Dear colleague,

The edge-to-centre density ratio of your slab plasma follows from a model with two basis functions, one for the centre and one for the sheath edge. The model solves the transport equations without residual, so you can set its numbers directly against the general formula

$$h_L\equiv\frac{n_s}{n_0}=\left(\frac{8\lambda_i}{3\sqrt3\,L}\right)^{1/2},\qquad \lambda_i\ll L .$$

**Premises**

Let $x=0$ be the midplane and $L$ the distance between the two sheath edges. I work in the half $0\le x\le L/2$, with $T_e$ in volts, $n$ the common density of ions and electrons, and subscripts $0$ and $s$ for centre and sheath edge. The state is steady; $T_e$, the ion mean free path $\lambda_i$ and the ionisation frequency $\nu$ are uniform.

Ions restart from rest after each charge exchange. In a locally uniform field $E$ their speeds are then distributed as $\exp[-Mv^2/(2e\lambda_iE)]$ for $v>0$, and the mean is

$$u_i=\sqrt{\frac{2e\lambda_iE}{\pi M}} .$$

I impose this drift law at every $x$. Boltzmann electrons give $E=-(T_e/n)\,dn/dx$. With the Bohm speed $u_B=\sqrt{eT_e/M}$ and the flux $\Gamma=nu_i$, the two transport equations are

$$\frac{d\Gamma}{dx}=\nu n,\qquad \Gamma^2=-\frac{2\lambda_iu_B^2}{\pi}\,n\frac{dn}{dx}.$$

The boundary conditions are $\Gamma=0$ at the centre and $u_i=u_B$ at the sheath edge.

**Two basis functions**

Dividing $dn/dx$ by $d\Gamma/dx$ removes $x$:

$$d(n^3)=-c\,d(\Gamma^3),\qquad c=\frac{\pi}{2\lambda_i\nu u_B^2}.$$

This is linear in the cubes. So expand the cubes in the functions $1-s$ and $s$, with $s$ running from 0 at the centre to 1 at the edge:

$$n^3=n_0^3(1-s)+n_s^3\,s,\qquad \Gamma^3=\Gamma_s^3\,s .$$

Insertion leaves one algebraic condition, $n_0^3-n_s^3=c\,\Gamma_s^3$, and no residual at any $s$. One shared basis function would not do: it would make $\Gamma^3/n^3$ uniform, whereas this ratio is zero at the centre and $u_B^3$ at the edge.

Eliminating $s$ gives the profile law

$$\left(\frac n{n_0}\right)^3+\left(\frac\Gamma{\Gamma_m}\right)^3=1,\qquad \Gamma_m^3=\frac{n_0^3}{c}=\frac{2\lambda_i\nu u_B^2}{\pi}\,n_0^3 .$$

Here $\Gamma_m$ is the flux at which the density on this curve reaches zero.

**Closed solution**

To return to position, use the scaled drift speed $w=u_in_0/\Gamma_m$. The profile law then reads

$$\frac n{n_0}=(1+w^3)^{-1/3},\qquad \frac{\Gamma}{\Gamma_m}=w(1+w^3)^{-1/3},$$

and $dx=d\Gamma/(\nu n)$ becomes

$$dx=\ell\,\frac{dw}{1+w^3},\qquad \ell=\frac{\Gamma_m}{\nu n_0}.$$

Let $W$ be the value of $w$ at the edge. Integration from the centre gives $L/2=\ell A(W)$ with

$$A(W)=\int_0^W\!\frac{dw}{1+w^3}=\frac13\ln(1+W)-\frac16\ln(W^2-W+1)+\frac1{\sqrt3}\left[\arctan\frac{2W-1}{\sqrt3}+\frac\pi6\right].$$

The edge condition means $\Gamma_m=n_0u_B/W$. Put into the expression for $\Gamma_m^3$, it yields $\nu=\pi u_B/(2\lambda_iW^3)$ and $\ell=2\lambda_iW^2/\pi$. The solution is therefore

$$\boxed{\;\frac L{\lambda_i}=\frac4\pi\,W^2A(W),\qquad h_L=(1+W^3)^{-1/3}\;}$$

The right side of the first equation rises steadily from zero to infinity with $W$. Each $L/\lambda_i$ thus has one solution, and $h_L$ depends on $\lambda_i/L$ alone. The electron temperature and the ion mass enter $\nu$, but not $h_L$.

**Comparison with the general formula**

For $\lambda_i/L\to0$ we have $W\to\infty$. The logarithms in $A$ cancel, and $A(\infty)=2\pi/(3\sqrt3)$. Then $h_L\to1/W$ and $L/\lambda_i\to 8W^2/(3\sqrt3)$, which together are the general formula.

At finite $\lambda_i/L$, call the value of that formula $h_\infty$. Substituting the solution for $\lambda_i/L$ gives

$$h_\infty=\frac1W\sqrt{\frac{A(\infty)}{A(W)}}>\frac1W>h_L ,$$

so the general formula lies above the model. The size of the gap follows from the missing tail of the integral, $A(\infty)-A(W)=1/(2W^2)+O(W^{-5})$. Expanding the square root, and using $1/W^2=h_\infty^2+O(W^{-4})$, gives

$$h_L=h_\infty\left[1-\frac{\lambda_i}{\pi L}+O\!\left((\lambda_i/L)^{3/2}\right)\right].$$

The plot below shows $h_L$ from the closed solution and $h_\infty$ from the general formula against $\lambda_i/L$, the only parameter on which either depends. The curves merge towards small $\lambda_i/L$ and separate as the mean free path approaches the gap length. There the general formula, outside its range of validity, rises above 1, while the model stays below 1.

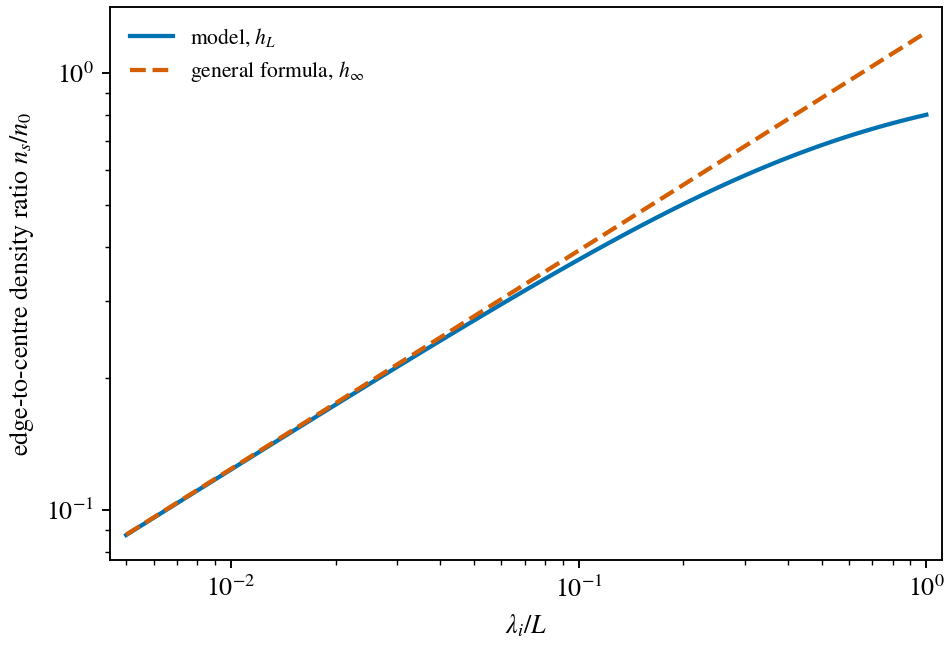

**Numbers for a nitrogen process plasma**

Take a model nitrogen plasma with N$_2^+$ (mass 28.0 amu) as its only ion, at 50 mTorr in a 4 cm gap. I set the sheath widths to zero, so that $L$ equals the gap. Three parameters are assumed: a gas temperature of 300 K, an electron temperature of 3 V, and a constant charge-exchange cross-section $\sigma=$ 5 × 10⁻¹⁵ cm$^2$. The mean free path is $\lambda_i=k_BT_g/(p\sigma)=$ 1.24 mm.

The edge value is $W=$ 4.62, and the two nodes of the model are:

- centre: $n/n_0=1$, $\Gamma/\Gamma_m=0$;
- edge: $n/n_0=$ 0.2159, $\Gamma/\Gamma_m=$ 0.9966.

The Bohm speed is 3220 m/s, and the ionisation frequency that sustains this state is $\nu=$ 4.13 × 10⁴ s$^{-1}$.

Two higher pressures, with the same gap and assumed parameters, show the approach to the limit:

| $p$ (mTorr) | $\lambda_i/L$ | $h_L$, model | $h_\infty$, general formula | excess of $h_\infty$ over $h_L$ (%) |
|---|---|---|---|---|
| 50 | 0.0311 | 0.2159 | 0.2187 | 1.3 |
| 100 | 0.0155 | 0.1537 | 0.1546 | 0.61 |
| 200 | 0.00777 | 0.1090 | 0.1094 | 0.29 |

From the first row to the last the pressure rises fourfold. The general formula then lowers the density ratio by a factor of 2, and the two-function model lowers it by 1.980. 